\subsection*{Problem 1. The pair potential and the ring}

\textbf{Lecturer.} Take $N\ge2$ identical spinless bosons of mass $m$, moving nonrelativistically in one dimension at zero temperature. Write $x_{ij}=x_i-x_j$ and let each pair interact through $\hbar^2s(s-1)/(mx_{ij}^2)$, with a dimensionless parameter $s>1/2$. Find how the wave function behaves when two particles meet, and put the model on a ring of circumference $L$.

\textit{Solution.}

\textbf{Student.} The reduced mass of a pair is $m/2$, so the relative kinetic energy is $-(\hbar^2/m)\partial_x^2$. If the wave function starts as $|x|^\nu$ at small separation $x$, the kinetic and potential terms go as $|x|^{\nu-2}$, while the energy term goes as $|x|^\nu$. The first two must cancel:
\begin{equation}
\nu(\nu-1)=s(s-1).
\end{equation}
That leaves two roots, $\nu=s$ and $\nu=1-s$. Why should I prefer one?

\textbf{Lecturer.} For $s\ge3/2$ the second is not square integrable at contact. For $1/2<s<3/2$ both are, so we make the choice part of the model: wave functions vanish as $|x_{ij}|^s$ at contact. At $s=1$ the potential is zero, but this condition still makes the particles impenetrable.

\textbf{Student.} And the ring? The potential is not periodic.

\textbf{Lecturer.} Let each particle interact with all periodic images of the others. With $q=\pi/L$, the derivative of the partial-fraction series of the cotangent gives
\begin{equation}
\sum_{r=-\infty}^{\infty}\frac{1}{(x+rL)^2}=\frac{q^2}{\sin^2qx}=\frac{1}{d(x)^2}.
\end{equation}
Here $d(x)=(L/\pi)|\sin(\pi x/L)|$ is the chord between two points an arc $x$ apart. It tends to $|x|$ at small separation, so the contact condition is unchanged. With $\partial_i=\partial/\partial x_i$ and periodic wave functions, the Calogero--Sutherland Hamiltonian is
\begin{equation}\label{eq:H}
H=-\frac{\hbar^2}{2m}\sum_i\partial_i^2+\frac{\hbar^2q^2}{m}\sum_{i<j}\frac{s(s-1)}{\sin^2qx_{ij}}.
\end{equation}

\subsection*{Problem 2. A product eigenstate}

\textbf{Lecturer.} Show that the unnormalised function
\begin{equation}\label{eq:psi}
\Psi=\prod_{i<j}\left|\sin\frac{\pi x_{ij}}{L}\right|^s
\end{equation}
is an eigenstate of $H$, and find its energy.

\textit{Solution.}

\textbf{Student.} It is symmetric, periodic and has the required behaviour at contact. Away from contact I put $C_{ij}=\cot qx_{ij}$ and use the logarithmic derivative:
\begin{equation}
W_i=\partial_i\ln\Psi=sq\sum_{j\ne i}C_{ij},\qquad \frac{\partial_i^2\Psi}{\Psi}=\partial_iW_i+W_i^2.
\end{equation}
Each pair appears twice in the sum over $i$, so
\begin{equation}
\sum_i\partial_iW_i=-2sq^2\sum_{i<j}\frac{1}{\sin^2qx_{ij}}.
\end{equation}
But $W_i^2$ contains products $C_{ij}C_{il}$ that involve three particles. A pair potential cannot cancel those.

\textbf{Lecturer.} Collect the products that belong to one triple. The angles $qx_{ij}$, $qx_{jl}$ and $qx_{li}$ add to zero, so the addition theorem for the cotangent gives $C_{ij}C_{jl}+C_{jl}C_{li}+C_{li}C_{ij}=1$. Since $C_{ji}=-C_{ij}$, this reads
\begin{equation}
C_{ij}C_{il}+C_{ji}C_{jl}+C_{li}C_{lj}=-1.
\end{equation}
The three-body terms add up to a constant.

\textbf{Student.} Then I can count. In $\sum_iW_i^2/(sq)^2$ each of the $N(N-1)(N-2)/6$ triples contributes $-2$. Each of the $N(N-1)/2$ pairs contributes $2C_{ij}^2=2/\sin^2qx_{ij}-2$. The constants total $-N(N-1)-N(N-1)(N-2)/3=-N(N^2-1)/3$, and therefore
\begin{equation}
\sum_i\frac{\partial_i^2\Psi}{\Psi}=2q^2\sum_{i<j}\frac{s(s-1)}{\sin^2qx_{ij}}-\frac{s^2q^2}{3}N(N^2-1).
\end{equation}
Multiplied by $-\hbar^2/(2m)$, the first term cancels the potential in \eqref{eq:H}. What remains is $H\Psi=E_0\Psi$, with
\begin{equation}\label{eq:E0}
E_0=\frac{\pi^2\hbar^2s^2}{6mL^2}\,N(N^2-1).
\end{equation}

\subsection*{Problem 3. Nothing lies lower}

\textbf{Student.} An eigenstate need not be the ground state, and this one vanishes whenever two particles meet.

\textbf{Lecturer.} Then prove that no state has a lower energy. Write a trial state as $\Phi=\Psi f$. Take $f$ symmetric, periodic and smooth up to the boundary of each region in which the particles have a fixed order, so that $\Phi$ respects the contact condition.

\textit{Solution.}

\textbf{Student.} The product rule and $H\Psi=E_0\Psi$ give
\begin{equation}
(H-E_0)\Psi f=-\frac{\hbar^2}{2m\Psi}\sum_i\partial_i\left(\Psi^2\partial_if\right).
\end{equation}
I multiply by $\Psi f^*$ and integrate by parts in each region. The boundary terms at contact contain $\Psi^2$, which vanishes as $|x_{ij}|^{2s}$, and those at $x_i=0$ and $x_i=L$ cancel by periodicity. Hence
\begin{equation}\label{eq:pos}
\langle\Phi|H-E_0|\Phi\rangle=\frac{\hbar^2}{2m}\int\Psi^2\sum_i|\partial_if|^2\,d^Nx\ \ge\ 0.
\end{equation}
So $E_0$ is the lowest energy. But equality allows a different constant $f$ in each region. Is the ground state not degenerate?

\textbf{Lecturer.} Permutations of the particles carry each region into all the others, and Bose symmetry makes the constants equal. Thus \eqref{eq:psi} is the unique bosonic ground state, up to normalisation.

\subsection*{Problem 4. Equation of state and Luttinger parameter}

\textbf{Lecturer.} Let $N$ and $L$ tend to infinity at fixed density $n=N/L$. Find the energy per particle, the chemical potential $\mu$, the sound speed $v$ and the Luttinger parameter $K$. Our convention for $v$ and $K$ is that a weak disturbance of long wavelength, at fixed $N$, costs the energy
\begin{equation}\label{eq:LL}
\delta E=\frac{\hbar v}{2\pi}\int\left[K(\partial_x\theta)^2+\frac{(\pi\,\delta n)^2}{K}\right]dx.
\end{equation}
Here $\delta n$ is the change of density and $\theta$ is the phase, with flow velocity $(\hbar/m)\partial_x\theta$. Take as a premise that a slowly varying state has, at each point, the energy density of a uniform gas with the local density and velocity.

\textit{Solution.}

\textbf{Student.} From \eqref{eq:E0},
\begin{equation}\label{eq:EN}
\frac{E_0}{N}=\frac{s^2\pi^2\hbar^2n^2}{6m}\left(1-\frac{1}{N^2}\right)\ \longrightarrow\ \frac{s^2\pi^2\hbar^2n^2}{6m}.
\end{equation}
The energy per length is then $\varepsilon=s^2\pi^2\hbar^2n^3/(6m)$, and
\begin{equation}\label{eq:mu}
\mu=\frac{d\varepsilon}{dn}=\frac{s^2\pi^2\hbar^2n^2}{2m},\qquad \mu'=\frac{d\mu}{dn}=\frac{s^2\pi^2\hbar^2n}{m}.
\end{equation}
The term $\mu\,\delta n$ integrates to zero, so compression costs $\mu'(\delta n)^2/2$ per length. That fixes $v/K$, but one equation cannot determine two unknowns.

\textbf{Lecturer.} Set the gas in motion. Multiply $\Psi$ by $\exp(ik\sum_jx_j)$, with $k$ a multiple of $2\pi/L$, which corresponds to $\theta=kx$. A common shift of all positions leaves $\Psi$ unchanged, so $\sum_i\partial_i\Psi=0$ and the energy rises by $N\hbar^2k^2/(2m)$, whatever $s$ is. Flow therefore costs $\hbar^2n(\partial_x\theta)^2/(2m)$ per length. Comparing both costs with \eqref{eq:LL}, and writing $v_F=\pi\hbar n/m$, we get
\begin{equation}
vK=v_F,\qquad \frac{v}{K}=\frac{\mu'}{\pi\hbar}=s^2v_F.
\end{equation}
The positive solution is
\begin{equation}\label{eq:K}
v=s\,\frac{\pi\hbar n}{m},\qquad K=\frac1s.
\end{equation}

\textbf{Student.} You call $v$ a sound speed, but so far it is a coefficient in an energy. And for $1/2<s<1$ the potential is attractive. Why does the gas not collapse?

\textbf{Lecturer.} The linearised equations of motion are the continuity equation $\partial_t\delta n=-(\hbar n/m)\partial_x^2\theta$ and the phase equation $\hbar\,\partial_t\theta=-\mu'\delta n$. Together they give a wave equation with squared speed $n\mu'/m=v^2$. This is positive for every allowed $s$, so long waves oscillate and do not grow. The attractive range has $1<K<2$, and the repulsive range $s>1$ has $K<1$.

\subsection*{Problem 5. The harmonic trap}

\textbf{Lecturer.} Return to the infinite line with the pair potential $\hbar^2s(s-1)/(mx_{ij}^2)$, and add $m\omega^2x_i^2/2$ for each particle. With $\ell=\sqrt{\hbar/(m\omega)}$, show that the ground state is
\begin{equation}\label{eq:psit}
\Psi_\omega=\prod_{i<j}|x_{ij}|^s\,\exp\Big(-\sum_i\frac{x_i^2}{2\ell^2}\Big).
\end{equation}
Find its energy and the size of the cloud.

\textit{Solution.}

\textbf{Student.} Now $W_i=s\sum_{j\ne i}1/x_{ij}-x_i/\ell^2$. The three-body terms cancel, because over a common denominator
\begin{equation}
\frac{1}{x_{ij}x_{il}}+\frac{1}{x_{ji}x_{jl}}+\frac{1}{x_{li}x_{lj}}=\frac{x_{jl}-x_{il}+x_{ij}}{x_{ij}x_{il}x_{jl}}=0.
\end{equation}
The cross terms with the Gaussian combine in pairs, as $x_i/x_{ij}+x_j/x_{ji}=1$, and total $-sN(N-1)/\ell^2$. The Gaussian also adds $-N/\ell^2$ to $\sum_i\partial_iW_i$. Thus
\begin{equation}
\sum_i\frac{\partial_i^2\Psi_\omega}{\Psi_\omega}=\sum_{i<j}\frac{2s(s-1)}{x_{ij}^2}+\sum_i\frac{x_i^2}{\ell^4}-\frac{N+sN(N-1)}{\ell^2}.
\end{equation}
After multiplication by $-\hbar^2/(2m)$ the two sums cancel the two potentials, leaving
\begin{equation}\label{eq:Et}
E_\omega=\hbar\omega\left[\frac N2+\frac{sN(N-1)}{2}\right].
\end{equation}
The argument that led to \eqref{eq:pos} applies to trial states that decay at infinity, so this is the ground state.

\textbf{Lecturer.} The Hellmann--Feynman theorem gives the size. Since $dE_\omega/d\omega=m\omega\sum_i\langle x_i^2\rangle$, the root-mean-square position of a particle is
\begin{equation}\label{eq:rms}
x_{\rm rms}=\ell\sqrt{\frac{1+s(N-1)}{2}}.
\end{equation}

\textbf{Student.} The ring energy is quadratic in $s$ and the trap energy is linear. How can both describe the same gas?

\textbf{Lecturer.} The trapped cloud expands as $s$ grows. Apply the local-density premise of Problem 4, setting $\mu(n(x))+m\omega^2x^2/2$ equal to a constant $\mu_0=m\omega^2R^2/2$. With \eqref{eq:mu}, the density for $|x|<R$ is
\begin{equation}\label{eq:lda}
n(x)=\frac{\sqrt{R^2-x^2}}{s\pi\ell^2},\qquad R=\ell\sqrt{2sN},
\end{equation}
where $R$ follows from $\int n\,dx=N$. The squared central density falls as $1/s$, which removes one power of $s$ and gives $\mu_0=sN\hbar\omega$. Integrating over $N$ gives the energy $sN^2\hbar\omega/2$. Subtracting this from \eqref{eq:Et} leaves $(1-s)N\hbar\omega/2$, so the two agree in the leading order $N^2$.

\subsection*{Problem 6. An independent check at $s=1$}

\textbf{Lecturer.} Replace the pair potential by a contact repulsion $g\,\delta(x_{ij})$ with $g>0$. The Tonks gas is the limit $g\to\infty$. Show that it is the model with $s=1$, and find its energies without using \eqref{eq:E0} or \eqref{eq:Et}.

\textit{Solution.}

\textbf{Student.} Integrating the relative Schr\"odinger equation across contact gives, for an even wave function, $\psi'(0^+)=mg\,\psi(0)/(2\hbar^2)$. As $g\to\infty$ at finite slope, $\psi(0)$ tends to zero and $\psi$ starts as $|x|$. That is our contact condition at $s=1$, with free motion between contacts.

\textbf{Lecturer.} Free spinless fermions obey the same equation and vanish on the same boundaries. Multiplying their wave function by $\prod_{i<j}\operatorname{sgn}x_{ij}$ makes it symmetric without changing the energy. This is Girardeau's mapping.

\textbf{Student.} On a ring that sign spoils periodicity. A particle carried once around passes $N-1$ others and collects a factor $(-1)^{N-1}$.

\textbf{Lecturer.} So the fermions must be periodic for odd $N$ and antiperiodic for even $N$. In both cases the $N$ lowest orbitals $e^{ik_ax}$ have
\begin{equation}\label{eq:k}
k_a=\frac{2\pi}{L}\left(a-\frac{N+1}{2}\right),\qquad a=1,\dots,N.
\end{equation}
Up to a phase, their Slater determinant is the Vandermonde determinant of the numbers $z_j=e^{2iqx_j}$. Since $|z_i-z_j|=2|\sin qx_{ij}|$, its modulus is proportional to \eqref{eq:psi} with $s=1$. The squares of the brackets in \eqref{eq:k} sum to $N(N^2-1)/12$, so the Tonks energy is
\begin{equation}\label{eq:ET}
E_T=\sum_{a=1}^N\frac{\hbar^2k_a^2}{2m}=\frac{\pi^2\hbar^2}{6mL^2}\,N(N^2-1).
\end{equation}

\textbf{Student.} That matches \eqref{eq:E0}. For large $N$ the filled orbitals end at $|k|=\pi n$, so $v_F$ is the Fermi velocity, and $K=1$ says that sound travels at that velocity. In the trap I fill the lowest $N$ oscillator levels:
\begin{equation}\label{eq:osc}
\sum_{a=0}^{N-1}\hbar\omega\left(a+\frac12\right)=\frac{N^2}{2}\hbar\omega.
\end{equation}
This is \eqref{eq:Et} at $s=1$.

\subsection*{Problem 7. Finite repulsion}

\textbf{Student.} The check needs infinite $g$. How far can the energy move if $g$ is finite?

\textbf{Lecturer.} Bound it on the ring, using the Lieb--Liniger solution for periodic bosons with contact repulsion. With $\kappa=mg/\hbar^2$, the ground-state energy is $E_g=\hbar^2\sum_ap_a^2/(2m)$, where the real wave numbers $p_a$ solve
\begin{equation}\label{eq:bethe}
Lp_a+2\sum_{b=1}^N\arctan\frac{p_a-p_b}{\kappa}=Lk_a.
\end{equation}
Express the bounds through $\gamma=\kappa/n$.

\textit{Solution.}

\textbf{Student.} The Tonks ground state vanishes at contact, so as a trial state it has no interaction energy. The variational principle gives $E_g\le E_T$. I still need a lower bound.

\textbf{Lecturer.} For that, multiply \eqref{eq:bethe} by $k_a$, sum over $a$, and combine the terms $(a,b)$ and $(b,a)$:
\begin{equation}
L\sum_ak_a^2=L\sum_ak_ap_a+2\sum_{a>b}(k_a-k_b)\arctan\frac{p_a-p_b}{\kappa}.
\end{equation}
The function $Lp+2\sum_b\arctan[(p-p_b)/\kappa]$ increases with $p$, so the $p_a$ are ordered like the $k_a$. Each arctangent in the last sum therefore has a positive argument and is smaller than that argument. Because $\sum_ak_a=0$, we also have $\sum_{a>b}(k_a-k_b)(p_a-p_b)=N\sum_ak_ap_a$. Hence
\begin{equation}
\sum_ak_a^2\le\left(1+\frac2\gamma\right)\sum_ak_ap_a.
\end{equation}

\textbf{Student.} Then I square both sides and use the Cauchy--Schwarz inequality, $(\sum_ak_ap_a)^2\le\sum_ak_a^2\sum_bp_b^2$. Together with the upper bound,
\begin{equation}\label{eq:bound}
\frac{E_T}{(1+2/\gamma)^2}\le E_g\le E_T.
\end{equation}
Both bounds tend to the $s=1$ energy as $\gamma\to\infty$, for every $N$.

The plot below shows $E_g/E_T$ against $\gamma$, from solving \eqref{eq:bethe} numerically for $N=2$ and $N=3$, together with the two bounds \eqref{eq:bound}, which in this ratio do not depend on $N$. Both energies rise towards the Tonks value and approach the lower bound much sooner than the upper one. At the marked coupling $\gamma=100$, which is assumed in Problem 8, I cannot tell them from the lower bound on this scale.

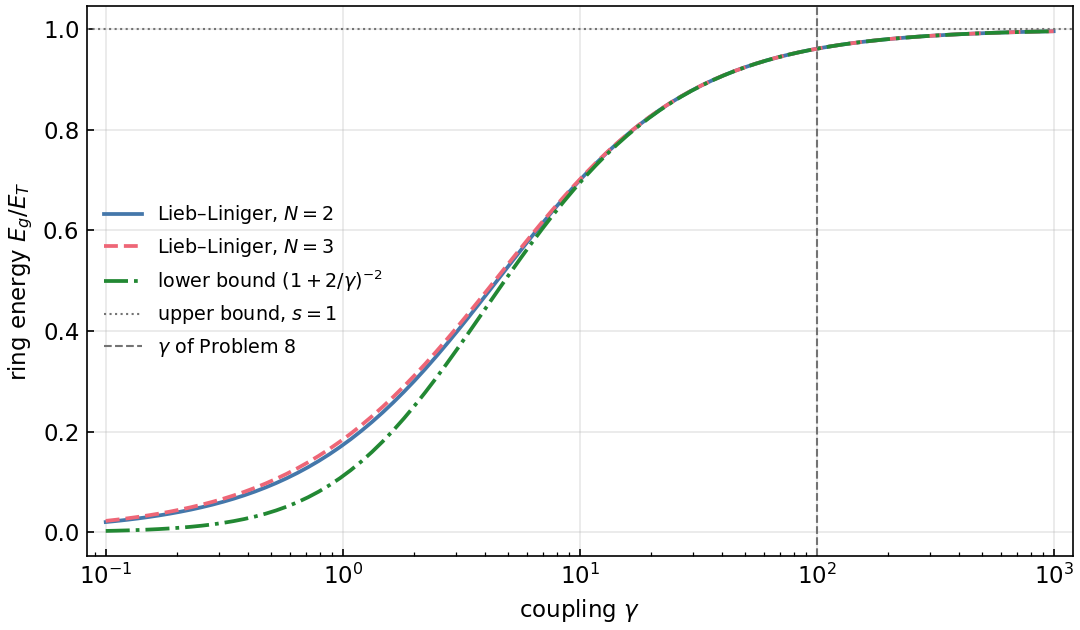

\subsection*{Problem 8. A $^{87}$Rb Tonks gas}

\textbf{Lecturer.} Model a $^{87}$Rb Tonks gas as impenetrable bosons of mass 86.909 amu, strictly in one dimension and at zero temperature. Assume 30 atoms, held either on a ring of circumference 30 $\mu$m or in a trap with $\omega/2\pi$ equal to 20 Hz. Evaluate the $s=1$ results and compare them with the fermion sums. Then bound the ring energy for an assumed finite coupling $\gamma=100$. These parameters define a model, and the results are the model's. Quote energies divided by $h=2\pi\hbar$.

\textit{Solution.}

\textbf{Student.} On the ring the density is 1 $\mu$m$^{-1}$. Equation \eqref{eq:E0} gives $E_0/(Nh)$ as 191.1 Hz, and adding the orbital energies in \eqref{eq:ET} gives 191.1 Hz per atom as well. The large-$N$ limit in \eqref{eq:EN} is 191.3 Hz; the finite ring lies below it by the fraction $1/N^2$, or 0.111 per cent. In that limit \eqref{eq:mu} and \eqref{eq:K} give $\mu/h$ as 574 Hz, a sound speed of 2.30 mm/s, and $K=1$.

In the trap $\ell$ is 2.41 $\mu$m. Equation \eqref{eq:Et} gives 300 Hz per atom, and the level sum \eqref{eq:osc} gives the same 300 Hz. From \eqref{eq:rms}, $x_{\rm rms}$ is 9.34 $\mu$m. The local-density profile \eqref{eq:lda} has a radius of 18.7 $\mu$m and a central density of 1.02 $\mu$m$^{-1}$.

Still, a check at $s=1$ cannot tell $s$ from $s^2$.

\textbf{Lecturer.} The powers of $s$ rest on Problems 2 to 5. The fermion sums confirm the numerical coefficients and the dependence on $N$ at $s=1$ by a separate route. For the finite coupling, \eqref{eq:bound} places $E_g/(Nh)$ between 183.7 Hz and 191.1 Hz. The Calogero--Sutherland energy at $s=1$ thus equals that of the model $^{87}$Rb Tonks gas, and at $\gamma=100$ the ring energy lies below it by no more than 3.9 per cent.